\section*{Do the energy widths of two bias frequencies add when the frequencies are locked?}

Each question marked \textbf{Predict} is answered in the lines that follow it. Settle on an answer before reading on.

\subsection*{The additive result}

An ion of charge $e$ and mass $M$ enters a collisionless sheath at $x=0$ with vanishing speed and strikes the wafer at $x=s$. The thickness $s$ is fixed, and the potential keeps the Child-law shape,
\begin{equation}
\Phi(x,t)=-V(t)\left(\frac{x}{s}\right)^{4/3},\qquad V(t)=V_0-\sum_k V_k\sin\chi_k(t),
\end{equation}
with phases $\chi_k=\omega_k t+\varphi_k$, distinct positive angular frequencies $\omega_k$ and amplitudes $V_k>0$. For $V=V_0$ the motion is $x=s\theta^3$, where $\theta$ is the time since entry divided by the transit time
\begin{equation}
\tau=3s\sqrt{\frac{M}{2eV_0}}.
\label{eq:tau}
\end{equation}
We keep three premises throughout: first order in $V_k/V_0$, leading order in $1/(\omega_k\tau)$, and arrivals uniform in time. The premise under examination is a fourth: the frequencies are incommensurate, meaning that no integer combination of them vanishes unless all its coefficients are zero.

The impact energy $E$ is the work done by the field. The static part gives $eV_0$ whatever the timing, so to first order the oscillating part can be integrated along the unperturbed path. Since $\frac43(x/s)^{1/3}\,dx/s=4\theta^3\,d\theta$, an ion arriving at time $t$ has
\begin{equation}
\delta E\equiv E-eV_0=-4e\sum_k V_k\int_0^1\theta^3\sin\bigl[\chi_k(t)-\omega_k\tau(1-\theta)\bigr]\,d\theta .
\end{equation}

\paragraph{Predict.} For $\omega_k\tau\gg1$, which end of the path sets the energy shift?

\medskip
Integrate by parts. The boundary term vanishes at the sheath edge, where the field is zero, and survives at the wafer. A second integration by parts shows that the remainder is of order $(\omega_k\tau)^{-2}$. Hence
\begin{equation}
\delta E(t)=\sum_k A_k\cos\chi_k(t),\qquad A_k=\frac{4eV_k}{\omega_k\tau}.
\label{eq:shift}
\end{equation}
Define the full width $W$ as the supremum of $\delta E$ minus its infimum. One tone alone gives $2A_k$. The additive result for the width and the variance reads
\begin{equation}
W_0=\sum_k\frac{8eV_k}{\omega_k\tau},\qquad
\sigma^2=\frac18\sum_k\left(\frac{8eV_k}{\omega_k\tau}\right)^2 .
\label{eq:add}
\end{equation}

\subsection*{Where incommensurability enters}

\paragraph{Predict.} Which of the two sums in \eqref{eq:add} needs the fourth premise?

\medskip
Take the variance first. The time average of $\cos\chi_j\cos\chi_k$ is $1/2$ for $j=k$. For $j\ne k$ it is zero, because both $\chi_j+\chi_k$ and $\chi_j-\chi_k$ advance at nonzero rates. Thus $\delta E$ has zero mean and variance $\sum_k A_k^2/2$, which is the second sum. Distinct frequencies suffice.

The width asks for more. To approach $+\sum_k A_k$, all the cosines must approach $+1$ together; to approach $-\sum_k A_k$, all must approach $-1$ together. For incommensurate frequencies, Kronecker's theorem says that the phases, taken modulo $2\pi$, come arbitrarily close to any prescribed set of values. Both edges are then approached and $W=W_0$. This is the step that uses the premise.

\subsection*{Dropping the premise}

Bias frequencies of 12 and 27 MHz stand in the ratio $4:9$, so $9\omega_1-4\omega_2=0$ and the premise fails. Consider two tones with a fixed phase relation and $\omega_1=p\omega_0$, $\omega_2=q\omega_0$, where $p<q$ are coprime positive integers. Put $\psi=\omega_0t$, with the origin of time at a crest of the second term of \eqref{eq:shift}:
\begin{equation}
\delta E=A_1\cos p(\psi-\delta)+A_2\cos q\psi .
\label{eq:locked}
\end{equation}
The constant $\delta$ fixes the relative phase.

\paragraph{Predict.} Suppose $\delta$ is chosen so that two crests coincide. Do two troughs then coincide elsewhere in the period?

\medskip
The crests lie at $\delta+2\pi m/p$ and at $2\pi n/q$, with integer $m$ and $n$. Their separations are
\begin{equation}
\delta+2h\,(mq-np),\qquad h=\frac{\pi}{pq}.
\end{equation}
By B\'ezout's identity, $mq-np$ takes every integer value. The closest pair of crests is therefore a distance $d_+$ apart, where $d_+$ is the distance from $\delta$ to the nearest multiple of $2h$, and $0\le d_+\le h$.

The troughs are displaced from the crests by $\pi/p$ and $\pi/q$, which adds $(q-p)h$ to every separation. The closest pair of troughs is thus a distance $d_-$ apart, with
\begin{equation}
d_-=\begin{cases} d_+ & \text{for } q-p \text{ even},\\ h-d_+ & \text{for } q-p \text{ odd}.\end{cases}
\label{eq:parity}
\end{equation}
For $4:9$ the difference is odd. Aligning the crests gives the troughs their largest mismatch, and no choice of $\delta$ aligns both.

\subsection*{The first correction}

\paragraph{Predict.} Is the energy lost from an edge linear or quadratic in the mismatch?

\medskip
At any $\psi$, let $y_1$ and $y_2$ be the distances to the nearest crest of each tone, so that $py_1\le\pi$, $qy_2\le\pi$ and $y_1+y_2\ge d_+$. The energy shift falls short of $A_1+A_2$ by
\begin{equation}
L=A_1(1-\cos py_1)+A_2(1-\cos qy_2).
\end{equation}
This increases with both distances. Its least value therefore has $y_1+y_2=d_+$ and is reached between the closest pair of crests. Expanding the cosines there gives
\begin{equation}
L\simeq\tfrac12A_1p^2y_1^2+\tfrac12A_2q^2(d_+-y_1)^2 .
\end{equation}
The minimum lies at $y_1=d_+A_2q^2/(A_1p^2+A_2q^2)$ and equals $Kd_+^2/2$, where
\begin{equation}
\frac1K=\frac1{A_1p^2}+\frac1{A_2q^2}.
\end{equation}
The loss is quadratic. The same argument applies to the troughs with $d_-$, so the corrected width is
\begin{equation}
W\simeq W_0-\Delta W,\qquad \Delta W=\frac K2\left(d_+^2+d_-^2\right).
\label{eq:corr}
\end{equation}

The error of the expansion can be bounded. Between the closest pair, both angles $py_1$ and $qy_2$ are at most $qh=\pi/p$. The inequalities $\frac12z^2(1-z^2/12)\le1-\cos z\le\frac12z^2$ then give
\begin{equation}
\left(1-\frac{\pi^2}{12p^2}\right)\Delta W\le W_0-W\le\Delta W .
\label{eq:bound}
\end{equation}
For odd $q-p$, equations \eqref{eq:parity} and \eqref{eq:corr} put $\Delta W$ between $Kh^2/4$, at $d_+=h/2$, and $Kh^2/2$, at $d_+=0$ or $h$.

\paragraph{Predict.} Would a heavier ion or a thicker sheath change the fractional correction $\Delta W/W_0$?

\medskip
Both act through $\tau$. Since $K$ and $W_0$ are each proportional to $1/\tau$, it cancels. For odd $q-p$ and the least favourable phase, inserting the amplitudes from \eqref{eq:shift} gives
\begin{equation}
\frac{Kh^2}{2W_0}=\frac{\pi^2}{4}\,\frac{V_1V_2}{(pV_1+qV_2)(qV_1+pV_2)}\le\frac{\pi^2}{4(p+q)^2}.
\label{eq:frac}
\end{equation}
The inequality follows because the product in the denominator equals $(p+q)^2V_1V_2+pq(V_1-V_2)^2$. The fractional correction is thus largest for equal voltage amplitudes.

\subsection*{Size of the correction in a silicon etcher}

Take Cl$_2^+$ with $M=70$ amu above a silicon wafer, biased at 12 and 27 MHz. Then $p=4$, $q=9$, and the waveform repeats at 3.0 MHz. For the model sheath assume $V_0=300$ V, $s=1.5$ mm, $V_1=30$ V and $V_2=20$ V; the energies below belong to this model.

Equation \eqref{eq:tau} gives $\tau=156$ ns, so that $\omega_1\tau=11.8$ and $\omega_2\tau=26.5$. The amplitudes are $A_1=10.2$ eV and $A_2=3.01$ eV. Hence $W_0=26.4$ eV, $\sigma=7.50$ eV and $K=97.6$ eV.

The table compares \eqref{eq:corr} with the loss of width found by locating the extrema of \eqref{eq:locked} numerically.

\begin{center}
\begin{tabular}{cccc}
\hline
$d_+/h$ & $\Delta W$ (eV) & $W_0-W$, numerical (eV) & $\Delta W/W_0$ (\%)\\
\hline
$0$ & 0.372 & 0.370 & 1.41\\
$1/4$ & 0.232 & 0.232 & 0.881\\
$1/2$ & 0.186 & 0.186 & 0.705\\
\hline
\end{tabular}
\end{center}

Each numerical value lies below $\Delta W$ by less than the 5.1\,\% that \eqref{eq:bound} allows. Locking the two frequencies leaves the variance unchanged and narrows the distribution by 0.70 to 1.4\,\%, depending on the relative phase. Within the three retained premises, \eqref{eq:bound} and \eqref{eq:frac} limit the narrowing at the ratio $4:9$ to 1.46\,\% for any pair of amplitudes.

The loss of width is plotted against the crest mismatch $d_+/h$ for the ratio $4:9$, with $A_1=10.2$ eV and $A_2=3.01$ eV; the numerical values lie between $\Delta W$ and the lower bound in \eqref{eq:bound}, close to $\Delta W$. The contributions of the two edges run in opposite directions, so that one vanishes where the other is largest. Their sum $\Delta W$ therefore never reaches zero: it falls from 0.372 eV at either end to 0.186 eV at $d_+=h/2$.

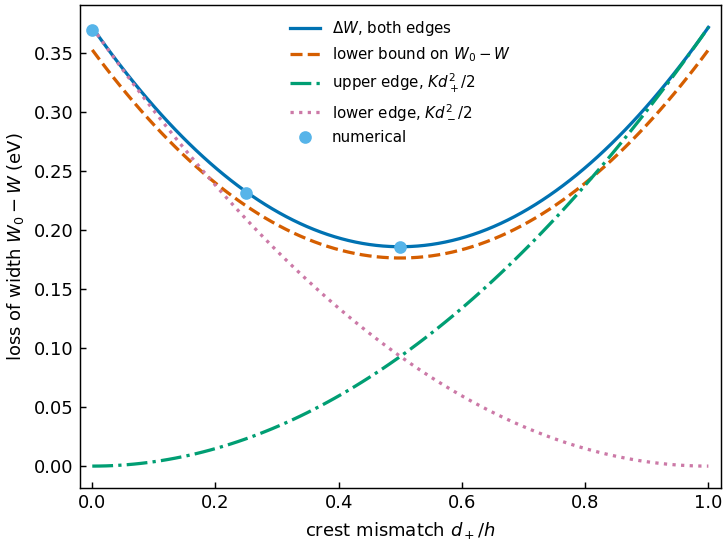

\paragraph{Predict.} Ions are now collected over many runs, with $\delta$ spread uniformly over all values. Is the pooled width reduced by the average of $\Delta W$?

\medskip
It is not reduced at all. Runs with $d_+$ near zero approach the upper edge $A_1+A_2$, and runs with $d_+$ near $h$ approach the lower edge $-(A_1+A_2)$. The pooled distribution therefore has the additive width $W_0$, although every single run is narrower.